\section*{Wall velocity and breakdown with non-adiabatic torque}

A uniform wire along $x$ carries one domain wall, without field, pinning or chiral exchange. The unit magnetization $\mathbf m$ obeys
\begin{equation}
\partial_t\mathbf m=-\gamma_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\partial_t\mathbf m-u\,\partial_x\mathbf m+\beta u\,\mathbf m\times\partial_x\mathbf m .
\label{llg}
\end{equation}
For $\alpha>0$ and $\beta\ge 0$ the wall moves steadily with
\begin{equation}
v=\frac{\beta}{\alpha}\,u\quad\text{for } |u|\le u_W=\frac{\alpha\gamma_0\Delta H_K}{2|\beta-\alpha|},
\qquad v=u\ \text{for all } u\ \text{if } \beta=\alpha .
\label{result}
\end{equation}

\paragraph{Beside $u$, $H_K$ and $\Delta$: the conventions.}
The drive is $u=\mu_B P j/(eM_s)$, with $e>0$, spin polarization $P>0$ and $j$ counted positive along the electron flow; $\gamma_0=2\mu_0\mu_B/\hbar$. The energy density is local,
\begin{equation}
w=A|\partial_x\mathbf m|^2+K_0(1-m_3^2)+K_\perp m_2^2 ,\qquad K_0,K_\perp>0,
\end{equation}
where axis 3 is the film normal and axis 1 the easier in-plane axis. The field $\mathbf H$ is $-1/(\mu_0M_s)$ times the variational derivative of the energy. The anisotropy field $H_K$ and the width $\Delta$ are defined by $K_\perp=\tfrac12\mu_0M_sH_K$ and $\Delta=\sqrt{A/K_0}$. The angle $\theta$ is measured from axis 3 and $\varphi$ from axis 1; $\theta$ rises from $0$ to $\pi$ along $x$. Reversing $u$ reverses $v$, so $u>0$ from here on.

\paragraph{Beside $v=\beta u/\alpha$: why no other speed is possible.}
Insert $\theta(x-vt)$ and a constant, uniform $\varphi$ into \eqref{llg}. With a prime for $\partial_x$, the two components are
\begin{align}
(v-u)\,\theta'&=\tfrac12\gamma_0H_K\sin2\varphi\,\sin\theta ,\label{c1}\\
(\beta u-\alpha v)\,\theta'&=\frac{2\gamma_0}{\mu_0M_s}\left[A\theta''-(K_0+K_\perp\sin^2\varphi)\sin\theta\cos\theta\right].\label{c2}
\end{align}
Multiply \eqref{c2} by $\theta'$ and integrate over the wire. The right side is the integral of a total derivative, that of $A\theta'^2-(K_0+K_\perp\sin^2\varphi)\sin^2\theta$, which vanishes at both ends. The left side is $(\beta u-\alpha v)\int\theta'^2dx$. Hence $v=\beta u/\alpha$.

\paragraph{Beside $u_W$: where the bound enters.}
With this $v$, \eqref{c2} gives $\theta'=\sin\theta/\Delta_\varphi$, where $\Delta_\varphi=\sqrt{A/(K_0+K_\perp\sin^2\varphi)}$. Equation \eqref{c1} becomes
\begin{equation}
\left(\frac{\beta}{\alpha}-1\right)u=\tfrac12\gamma_0\Delta_\varphi H_K\sin2\varphi .
\label{tilt}
\end{equation}
The tilt must supply the difference between $v$ and $u$. To leading order in $\kappa=K_\perp/K_0$ the width is $\Delta$, and $|\sin2\varphi|\le1$ gives $u_W$. This fixed width is a premise of \eqref{result} and of all that follows, until $\kappa$ is restored.

\paragraph{Beside the list of parameters: dimensional analysis.}
The fixed-width model contains $u$, $\Delta$, $\gamma_0H_K$, $\alpha$ and $\beta$. Two units, length and time, leave
\begin{equation}
\frac{\bar v}{v_K}=F\!\left(\frac{u}{v_K},\,r,\,\alpha\right),\qquad v_K=\tfrac12\gamma_0\Delta H_K,\qquad r=\frac{\beta}{\alpha},
\end{equation}
for the time-averaged velocity $\bar v$. On the steady branch $F=ru/v_K$ and $u_W=v_K/|r-1|$, so $\alpha$ enters through $r$ alone. The time unit $\Delta/v_K=2/(\gamma_0H_K)$ does not contain the width.

\paragraph{Beside ``no breakdown'': the case $\beta=\alpha$.}
Here \eqref{llg} contains $\partial_t$ and $u\partial_x$ only in the sum $\partial_t+u\partial_x$. If $\mathbf m_0(x,t)$ solves the equation without current, $\mathbf m_0(x-ut,t)$ solves it with constant $u$. A wall at rest becomes the same wall moving at $u$, with no tilt. This argument needs a uniform wire, but no fixed width.

\paragraph{Beside $|\beta-\alpha|$: small, large and nearly equal.}
The highest steady speed is $v_W=ru_W=rv_K/|r-1|$. Expansion gives
\begin{align}
r\ll1:&\quad u_W=v_K(1+r+\dots),& v_W&=v_K(r+r^2+\dots),\\
r\gg1:&\quad u_W=\frac{v_K}{r}\left(1+\frac1r+\dots\right),& v_W&=v_K\left(1+\frac1r+\dots\right),\\
r=1\pm\delta:&\quad u_W=\frac{v_K}{\delta},& v_W&=v_K\left(\frac1\delta\pm1\right),
\end{align}
with $0<\delta<1$ in the last line. The threshold exceeds its adiabatic value $v_K$ for $0<r<2$ and lies below it for $r>2$. The top speed passes $v_K$ at $r=1/2$.

At fixed $\beta>0$ and $H_K$, the same lines describe damping. For $\alpha\ll\beta$ the threshold is $\alpha v_K/\beta$, with relative correction $\alpha/\beta$; for $\alpha\gg\beta$ it is $v_K$, with relative correction $\beta/\alpha$.

\paragraph{Beside ``breakdown'': the equations of motion.}
Let the centre $q(t)$ and the angle $\varphi(t)$ vary, with $\theta'=\sin\theta/\Delta$. The $\theta$ component of \eqref{llg} gives the first equation below. The $\varphi$ component, multiplied by $\sin\theta$ and integrated over $x$, gives the second, because the remaining field term is odd about the centre:
\begin{equation}
\dot q-\alpha\Delta\dot\varphi=u+v_K\sin2\varphi,\qquad \Delta\dot\varphi+\alpha\dot q=\beta u .
\label{cc}
\end{equation}
Elimination of $\dot q$ yields
\begin{equation}
(1+\alpha^2)\Delta\dot\varphi=(\beta-\alpha)u-\alpha v_K\sin2\varphi .
\label{phi}
\end{equation}
For $u>u_W$ the right side has no zero and $\varphi$ rotates. A half turn takes
\begin{equation}
T_\pi=\int_0^\pi\frac{d\varphi}{|\dot\varphi|}=\frac{\pi(1+\alpha^2)\Delta}{|\beta-\alpha|\sqrt{u^2-u_W^2}} .
\end{equation}
The second equation in \eqref{cc}, averaged over $T_\pi$, gives, with $\sigma=+1$ for $\beta<\alpha$ and $\sigma=-1$ for $\beta>\alpha$,
\begin{equation}
\bar v=ru+\frac{\sigma v_K}{1+\alpha^2}\sqrt{\frac{u^2}{u_W^2}-1}.
\label{vbar}
\end{equation}

\paragraph{Beside the curve above $u_W$: its two ends.}
Just above threshold, with $u=u_W(1+\varepsilon)$,
\begin{equation}
\bar v=ru_W+\frac{\sigma v_K}{1+\alpha^2}\sqrt{2\varepsilon}+O(\varepsilon).
\end{equation}
The velocity is continuous, but its slope diverges. Far above threshold,
\begin{equation}
\bar v=\frac{1+\alpha\beta}{1+\alpha^2}\,u-\frac{\sigma v_K}{2(1+\alpha^2)}\frac{u_W}{u}+O(u^{-3}).
\label{far}
\end{equation}
At fixed $u$ the correction scales as $H_K^2$, since $v_K$ and $u_W$ are each proportional to $H_K$. The limit $H_K\to0$ therefore leaves the first term.

\paragraph{Beside ``small $\beta$'': which torque carries the wall.}
For $\beta<\alpha$ both terms of \eqref{vbar} are non-negative. The rotation term overtakes $ru$ at
\begin{equation}
u_\times=\frac{u_W}{\sqrt{1-s^2}},\qquad s=\frac{r(1+\alpha^2)}{1-r},
\label{cross}
\end{equation}
provided $s<1$. For small $s$ this is $u_W(1+s^2/2+\dots)$: the crossover approaches the threshold quadratically in $\beta$.

For $\beta>\alpha$ the velocity first falls above $u_W$. Setting $d\bar v/du=0$ gives a minimum at
\begin{equation}
u_{\min}=\frac{k\,u_W}{\sqrt{k^2-1}},\qquad \bar v_{\min}=\frac{v_K\sqrt{k^2-1}}{1+\alpha^2},\qquad k=\frac{r(1+\alpha^2)}{r-1}.
\end{equation}
As $r\to\infty$ at fixed $\alpha$, $k\to1+\alpha^2$; for small $\alpha$ the minimum then tends to $\sqrt2\,\alpha v_K$.

\paragraph{Beside ``steady'': how long a pulse must last.}
Integrate the second equation in \eqref{cc} over a pulse that starts at $\varphi=0$ and is followed by relaxation to $\varphi=n\pi$:
\begin{equation}
q_{\rm net}=r\int u\,dt-\frac{n\pi\Delta}{\alpha}.
\label{slip}
\end{equation}
If $u$ stays below $u_W$, \eqref{phi} keeps $|\varphi|<\pi/4$, so $n=0$. At $\beta=0$ such a pulse returns the wall to its start.

During the pulse $\varphi$ settles at $\varphi_*=\tfrac12\arcsin[(r-1)u/v_K]$. For $\beta<\alpha$ this adds a forward excursion $\Delta|\varphi_*|/\alpha$, which is lost when the current stops. Linearizing \eqref{phi} about $\varphi_*$ gives the relaxation time
\begin{equation}
\tau=\frac{(1+\alpha^2)\Delta}{2\alpha v_K\sqrt{1-u^2/u_W^2}} .
\end{equation}
The distance $rut$ equals the full excursion at $t_\times=\Delta|\varphi_*|/(\beta u)$. For $u\to0$, $t_\times/\tau\to(1-r)/[r(1+\alpha^2)]$, which grows as $1/\beta$ when $\beta\to0$.

\paragraph{Beside the fixed $\Delta$: the effect of $\kappa$.}
Equation \eqref{tilt} requires the maximum of $\sin2\varphi/\sqrt{1+\kappa\sin^2\varphi}$. It lies at $\sin^2\varphi=1/(1+\sqrt{1+\kappa})$, and
\begin{equation}
u_W(\kappa)=\frac{v_K}{|r-1|}\,\frac{2}{1+\sqrt{1+\kappa}} .
\label{kappa}
\end{equation}
For small $\kappa$ the last factor is $1-\kappa/4+\dots$; for large $\kappa$ it is $(2/\sqrt\kappa)(1-1/\sqrt\kappa+\dots)$. The leading forms meet at $\kappa=$ 4. At fixed $A$ and $K_0$, $u_W$ thus changes from growth as $K_\perp$ to growth as $\sqrt{K_\perp}$.

\paragraph{Beside the formulas: a model Co/Ni wire.}
The model wire has the assumed parameters $\alpha=$ 0.04, $\beta=$ 0.004, $\Delta=$ 10~nm, $H_K=$ 25000~A/m, $M_s=$ 700000~A/m, $P=$ 0.6 and $K_0=$ 200000~J/m$^3$. All values below belong to this model. They give $r=$ 0.10, $v_K=$ 27.6~m/s and $u_W=$ 30.7~m/s, reached at $j=$ 0.619~A/$\mu$m$^2$. The two-term form $v_K(1+r)$ gives 30.4~m/s. With $\kappa=$ 0.0550, \eqref{kappa} lowers the threshold to 30.3~m/s; the values below keep the fixed width.

\begin{center}
\begin{tabular}{lcc}
\hline
$\beta/\alpha$ & $u_W$ (m/s) & $v_W$ (m/s)\\
\hline
0 & 27.6 & 0\\
0.10 & 30.7 & 3.07\\
1/2 & 55.3 & 27.6\\
1 & no breakdown & no bound\\
2 & 27.6 & 55.3\\
4 & 9.21 & 36.8\\
\hline
\end{tabular}
\end{center}

The table varies $\beta$ at fixed $\alpha$. For the wire's own $\beta$, two current densities show the two regimes. At 0.3~A/$\mu$m$^2$, $u=$ 14.9~m/s is below threshold and $v=$ 1.49~m/s. The wall relaxes with $\tau=$ 5.18~ns, and its recoverable excursion is 63.3~nm. Steady drift matches that distance after 42.5~ns.

At 1~A/$\mu$m$^2$, $u=$ 49.6~m/s is above threshold and $\bar v=$ 40.0~m/s; the two terms of \eqref{far} give 41.0~m/s. Each half turn takes 22.4~ns and adds $\pi\Delta/\alpha=$ 785~nm to the drift. The rotation term overtakes $ru$ at $u_\times/u_W=$ 1.0063, so in this small-$\beta$ wire the change of transport mechanism and the breakdown nearly coincide.

The time-averaged wall velocity $\bar v$ is plotted against the drive $u$ for four values of $\beta$, with $\alpha=$ 0.04, $\Delta=$ 10~nm and $H_K=$ 25000~A/m held fixed. At breakdown it turns sharply upward for $\beta<\alpha$ and downward for $\beta=2\alpha$, while for $\beta=\alpha$ it follows a straight line without a threshold. Far above breakdown the other curves approach that line.

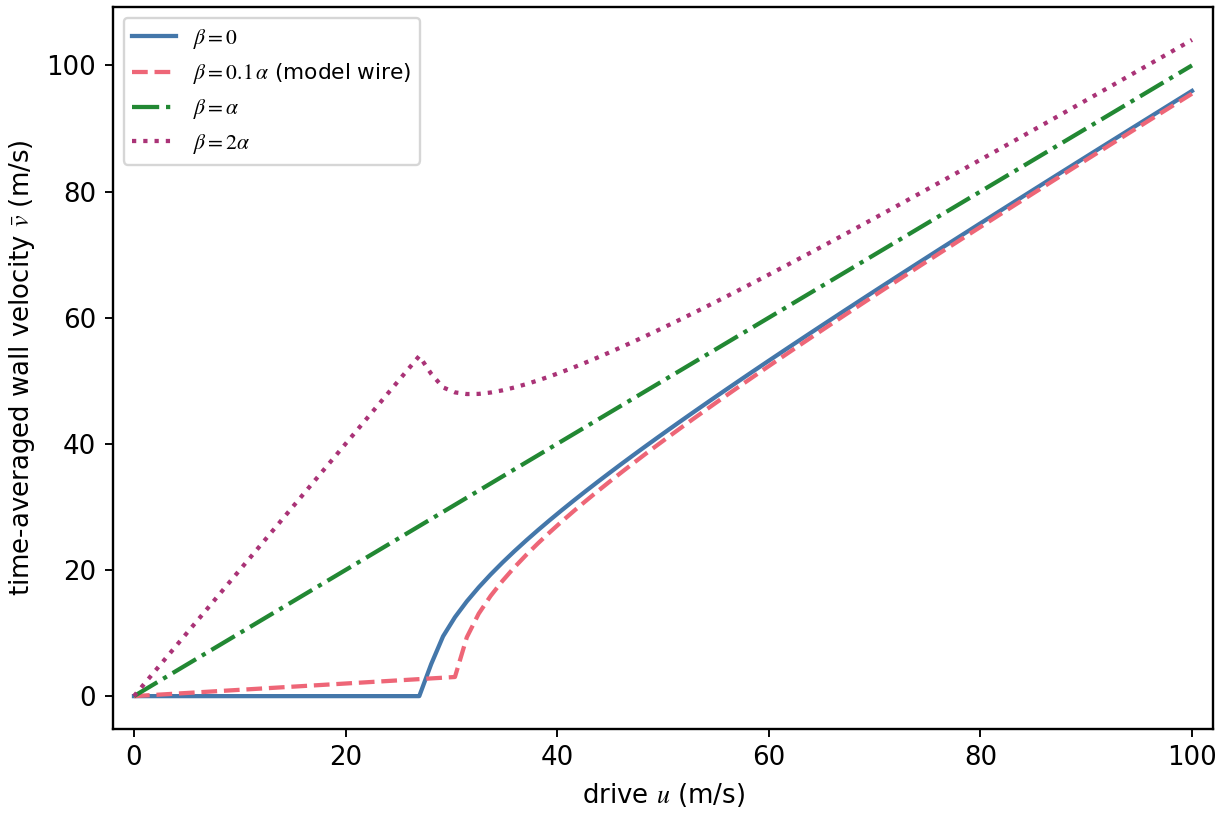

